# Inferring the regeneration rate of a sense amplifier from its critical charges

Charge collected on one bit line of a DRAM sense amplifier during sensing competes with an imbalance that the amplifier is already enlarging. The threshold for reversing the decision, the critical charge $Q_c$, therefore depends on how the charge is distributed in time. We derive this dependence for a linear model latch and invert it to obtain the node capacitance, the regeneration rate and the duration of an unknown strike, each with its uncertainty.

## The latch and its flip criterion

The model amplifier consists of two identical cross-coupled inverters. Each node has a capacitance $C$ to ground, bit line included, and no capacitance joins the two nodes. The node voltages $v_1$ and $v_2$ are measured from the metastable point, to which both bit lines are precharged. Reading the cell raises node 1, so that $v_1=d_0>0$ and $v_2=0$. The nodes float until sensing starts at $t=0$, when the amplifier is switched on abruptly.

From then on each inverter has a constant transconductance $g_m$ and output conductance $g$, with $g_m>g\ge 0$, as long as $|v_1|$ and $|v_2|$ stay below a limit $V_L$. We assume $V_L$ = 150 mV. The later nonlinear approach to the supply rails is taken to preserve the sign of the growing imbalance.

A strike draws a current $i(t)\ge 0$ from node 1 and thus opposes the stored signal. Kirchhoff's current law gives

$$
C\dot v_1=-g v_1-g_m v_2-i,\qquad C\dot v_2=-g v_2-g_m v_1 .
$$

The imbalance $d=v_1-v_2$ and the common mode $m=(v_1+v_2)/2$ obey separate equations,

$$
\dot d=s\,d-\frac{i}{C},\qquad \dot m=-r\,m-\frac{i}{2C}. \tag{1}
$$

Here $s=G/C$ is the regeneration rate, $G=g_m-g$ is the net regenerative conductance, and $r=(g_m+g)/C\ge s$. Multiplying the first equation by $e^{-st}$ and integrating from $d(0)=d_0$ yields

$$
d(t)=e^{st}\left[d_0-\frac1C\int_0^t i(t')\,e^{-st'}\,dt'\right]. \tag{2}
$$

The bracket cannot increase, so its limit at long times decides the outcome. The latch flips if

$$
\int_0^\infty i(t)\,e^{-st}\,dt>C d_0 . \tag{3}
$$

Charge arriving at time $t$ is discounted by $e^{-st}$, because the original signal has by then been amplified by $e^{st}$. For a pulse of total charge $Q$ and fixed shape, Eq. (3) defines a weight $W$ and the critical charge:

$$
W=\frac1Q\int_0^\infty i(t)\,e^{-st}\,dt,\qquad Q_c=\frac{Cd_0}{W}. \tag{4}
$$

An exponential pulse $i=(Q/\tau)e^{-t/\tau}$ that begins at the start of sensing has $W=1/(1+s\tau)$, and hence

$$
Q_c=Cd_0\,(1+s\tau). \tag{5}
$$

### The linear range at threshold

Equation (5) requires that the nodes stay in the linear range while the decision is made. For $Q=(1+\eta)Q_c$, Eq. (2) becomes

$$
d(t)=d_0\left[(1+\eta)\,e^{-t/\tau}-\eta\,e^{st}\right].
$$

At threshold, $\eta=0$, the imbalance decays from $d_0$ to zero. A small excess or deficit of charge adds a growing term whose sign fixes the final state.

The common mode is the sum of a decaying initial value, $(d_0/2)e^{-rt}$, and a negative response to the pulse. The magnitude of that response is bounded both by the total charge, through $Q_c/2C$, and by the peak current, through $Q_c/(2Cr\tau)$. Since $r\ge s$, it is at most

$$
\frac{d_0}{2}\,(1+s\tau)\,\min\!\left(1,\frac{1}{s\tau}\right)\le d_0 .
$$

Thus $-d_0\le m\le d_0/2$, and the voltages $v_{1,2}=m\pm d/2$ remain within $3d_0/2$ of the metastable point for every $\tau$. The condition $3d_0/2<V_L$ is sufficient for Eq. (5).

## The data

The amplifier starts sensing with $d_0$ = 80 mV. Then $3d_0/2$ = 120 mV, which lies inside the assumed linear range. Exponential pulses with $N=6$ different time constants $\tau_k$ are injected at $t=0$, and for each the charge is raised until the decision reverses. The resulting thresholds $Q_k$ below were made for this exercise and rounded as readings would be.

| $k$ | $\tau_k$ (ns) | $Q_k$ (fC) |
|---|---|---|
| 1 | 0.05 | 5.4 |
| 2 | 0.10 | 5.8 |
| 3 | 0.20 | 6.8 |
| 4 | 0.40 | 9.1 |
| 5 | 0.60 | 11.2 |
| 6 | 0.80 | 13.2 |

Each threshold has an independent Gaussian error of standard deviation $\sigma$ = 0.1 fC, rounding included. Errors shared by all readings are treated separately below. The unknowns are $C$ and $s$, from which $G$ follows. The conductances $g_m$ and $g$ enter Eq. (5) through their difference, so these data cannot separate them.

## Inversion

Equation (5) is a straight line, $Q_c=a+b\tau$, with intercept $a=Cd_0$ and slope $b=Cd_0s$. The inverse relations are

$$
C=\frac{a}{d_0},\qquad G=\frac{b}{d_0},\qquad s=\frac{b}{a}. \tag{6}
$$

With equal Gaussian errors, the most likely line minimises $\chi^2=\sum_k(Q_k-a-b\tau_k)^2/\sigma^2$. Let $\bar\tau$ and $\bar Q$ be the means of the two columns and $S_\tau=\sum_k(\tau_k-\bar\tau)^2$. Setting the derivatives of $\chi^2$ with respect to $a$ and $b$ to zero gives

$$
b=\frac{1}{S_\tau}\sum_k(\tau_k-\bar\tau)\,Q_k,\qquad a=\bar Q-b\bar\tau . \tag{7}
$$

The table has $\bar\tau$ = 0.358 ns, $\bar Q$ = 8.58 fC and $S_\tau$ = 0.442 ns², so that $a$ = 4.79 fC and $b$ = 10.58 fC/ns. Equation (6) then gives $C$ = 59.9 fF, $G$ = 132.2 µS and $s$ = 2.21 ns⁻¹. The regeneration time is $1/s$ = 0.45 ns.

The minimum of $\chi^2$ is 3.3. For a correct linear model its expectation is $N-2=4$ and its standard deviation is $\sqrt{2(N-2)}$ = 2.8, so the data are consistent with Eq. (5).

The fitted weight falls from $W$ = 0.90 for the shortest pulse to 0.36 for the longest. The longest pulse therefore needs 2.8 times the charge $Cd_0$ that suffices for an impulse at $t=0$.

The six thresholds, plotted against the time constant $\tau$ at fixed $d_0$ = 80 mV, rise along the fitted straight line. The line starts from the impulse limit $Cd_0$ = 4.79 fC and reaches twice that charge where $\tau$ equals the regeneration time, $1/s$ = 0.45 ns. Its height above the impulse limit is the extra charge needed because the signal is amplified while the pulse is still arriving.

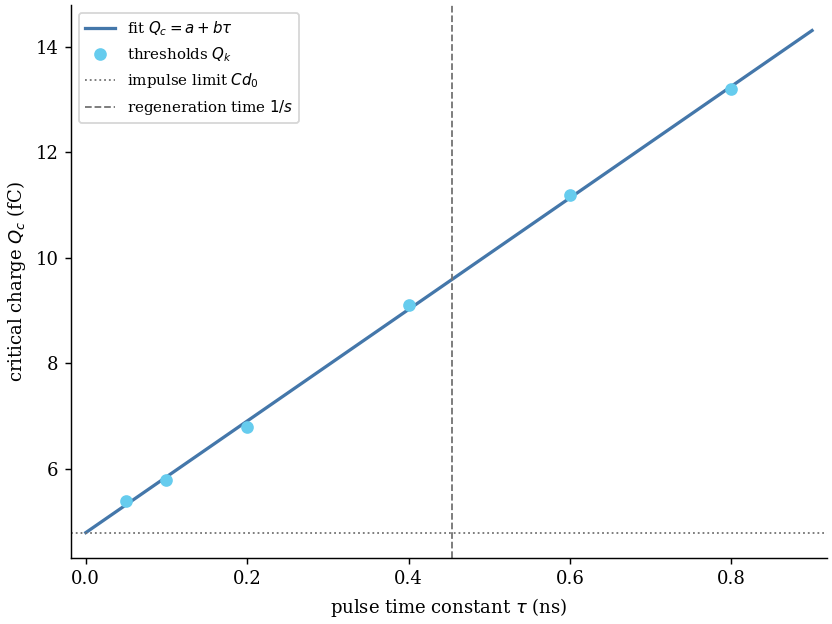

## Propagation of the random errors

Both $\bar Q$ and $b$ are linear in the readings. Their variances are $\sigma^2/N$ and $\sigma^2/S_\tau$, and their covariance vanishes because it is proportional to $\sum_k(\tau_k-\bar\tau)=0$. Any other error can be found by expressing it through these two independent ones. From $\delta a=\delta\bar Q-\bar\tau\,\delta b$,

$$
\sigma_a^2=\sigma^2\left(\frac1N+\frac{\bar\tau^2}{S_\tau}\right),\qquad
\sigma_b^2=\frac{\sigma^2}{S_\tau},\qquad
\operatorname{cov}(a,b)=-\frac{\sigma^2\bar\tau}{S_\tau}. \tag{8}
$$

The correlation coefficient of intercept and slope is −0.80. An error that raises the slope tends to lower the intercept, and both changes raise the ratio $s=b/a$. To first order in the errors,

$$
\delta s=\frac{\delta b-s\,\delta a}{a}=\frac{(1+s\bar\tau)\,\delta b-s\,\delta\bar Q}{a},
$$

and therefore

$$
\left(\frac{\sigma_s}{s}\right)^2=\left(\frac{\sigma}{a}\right)^2\left[\frac1N+\frac{(1+s\bar\tau)^2}{s^2S_\tau}\right]. \tag{9}
$$

The random uncertainties are $\sigma_C=\sigma_a/d_0$ = 0.85 fF, $\sigma_G=\sigma_b/d_0$ = 1.9 µS and $\sigma_s$ = 0.059 ns⁻¹.

Equation (9) shows how the choice of pulses limits the result. For $s\bar\tau\ll1$ the relative error of $s$ is proportional to $1/(s\sqrt{S_\tau})$, so it is set by the spread of the time constants in units of the regeneration time. With the same amplifier and the same $\sigma$, pulses ten times shorter would raise it from 2.7% to 15%.

## Errors shared by all readings

Suppose that the recorded charges are $1+\epsilon_Q$ times the true ones and the recorded time constants $1+\epsilon_\tau$ times the true ones. Suppose also that the true imbalance is $d_0(1+\epsilon_d)$ and that every pulse begins at $t_0$ instead of zero. These errors are taken to be small enough that the nodes remain in the linear range.

A late pulse, $t_0\ge0$, has its weight in Eq. (4) multiplied by $e^{-st_0}$. For an early pulse, $t_0<0$, the fraction $1-e^{t_0/\tau}$ arrives while the node still floats and is stored with weight 1. The remaining fraction is an exponential pulse starting at $t=0$, with weight $1/(1+s\tau)$. The two cases give

$$
\frac{Q_c(t_0)}{Q_c(0)}=
\begin{cases}
e^{st_0}, & t_0\ge0,\\[4pt]
\left[1+s\tau\left(1-e^{t_0/\tau}\right)\right]^{-1}, & t_0<0 .
\end{cases}
$$

Both branches equal $1+st_0$ to first order in $t_0$, independently of $\tau$. To this order the recorded threshold depends on the recorded time constant as

$$
Q_c=(1+\epsilon_Q)(1+\epsilon_d)(1+st_0)\,Cd_0\left(1+\frac{s\tau}{1+\epsilon_\tau}\right). \tag{10}
$$

This is still a straight line, so none of the four errors shows up in $\chi^2$ at first order. Applying Eq. (6) to it shifts the inferred parameters by

$$
\frac{\delta C}{C}=\epsilon_Q+\epsilon_d+st_0,\qquad
\frac{\delta s}{s}=-\epsilon_\tau,\qquad
\frac{\delta G}{G}=\epsilon_Q+\epsilon_d+st_0-\epsilon_\tau . \tag{11}
$$

The charge scale, the imbalance and the start time multiply intercept and slope alike and cancel from $s$.

For the exercise, let the standard uncertainties be 2% for the charge scale, 3% for the time-constant scale, 4 mV for the imbalance and 10 ps for the start time. They are independent of one another and of the scatter, so the contributions add in quadrature.

| Source | $C$ (%) | $s$ (%) | $G$ (%) |
|---|---|---|---|
| Scatter of the thresholds | 1.4 | 2.7 | 1.4 |
| Charge scale | 2.0 | 0 | 2.0 |
| Imbalance | 5.0 | 0 | 5.0 |
| Start time | 2.2 | 0 | 2.2 |
| Time-constant scale | 0 | 3.0 | 3.0 |
| Total | 6.0 | 4.0 | 6.7 |

The parameters of the model amplifier are thus

- $C$ = (59.9 ± 3.6) fF,
- $s$ = (2.21 ± 0.09) ns⁻¹,
- $G$ = (132 ± 9) µS.

Judged by scatter alone, $C$ is better determined than $s$. The shared errors reverse this order, and the imbalance is the largest contribution to the uncertainty of $C$. Repeating the readings reduces the first row of the table and leaves the other sources unchanged.

## A strike of unknown duration

The fitted line turns the amplifier into a gauge of pulse duration. A further made-up reading gives the threshold $Q_*$ = 6.4 fC for a strike of unknown time dependence. It has an independent error $\sigma$ and shares the imbalance, start time and charge scale of the other readings. If the strike is exponential, its time constant is

$$
\tau_*=\frac{Q_*-a}{b}=\bar\tau+\frac{Q_*-\bar Q}{b}.
$$

The second form contains three independent quantities, $Q_*$, $\bar Q$ and $b$. Its first-order variance is

$$
\sigma_{\tau_*}^2=\frac{\sigma^2}{b^2}\left[1+\frac1N+\frac{(\tau_*-\bar\tau)^2}{S_\tau}\right]. \tag{12}
$$

The result is $\tau_*$ = 152 ps with a random uncertainty of 10.6 ps. The common prefactor of Eq. (10) multiplies $Q_*$, $a$ and $b$ alike and cancels from $\tau_*$. The error of the time-constant scale remains and raises the uncertainty to 11.6 ps.

Without the premise of an exponential shape, the reading fixes one number, the weight $W_*=a/Q_*$ = 0.749. With the shared errors set to zero, $W_*$ is the average of $e^{-st}$ over the arrival times of the charge. The exponential function is convex, so Jensen's inequality gives $W_*\ge e^{-s\langle t\rangle}$ for the mean arrival time $\langle t\rangle$, or

$$
\langle t\rangle\ge\frac1s\ln\frac{Q_*}{a}. \tag{13}
$$

The bound is 131 ps and is reached by a single impulse at that time. A rectangular pulse of length $T$ has $W=(1-e^{-sT})/(sT)$ and reproduces the reading with $T$ = 276 ps, that is, $\langle t\rangle$ = 138 ps. The exponential pulse has $\langle t\rangle=\tau_*$.

All these shapes respect the linear range. At threshold Eq. (2) can be written as

$$
d(t)=\frac1C\int_t^\infty i(t')\,e^{-s(t'-t)}\,dt',
$$

which lies between zero and $Q_*/C$, while $|m|\le Q_*/2C$. The nodes therefore stay within $Q_*/C$ = 107 mV of the metastable point, below $V_L$.

No upper bound accompanies Eq. (13). Divide the charge into two impulses, placing the fraction $(1-W_*)/(1-e^{-sT})$ at a time $T$ later than the bound and the rest at $t=0$. This pulse has the weight $W_*$ for every such $T$, while its mean arrival time, $(1-W_*)T/(1-e^{-sT})$, grows without limit as $T$ increases. A single threshold thus sets a lower limit on the mean arrival time of the charge, and assigning a duration to the strike requires a premise about its shape.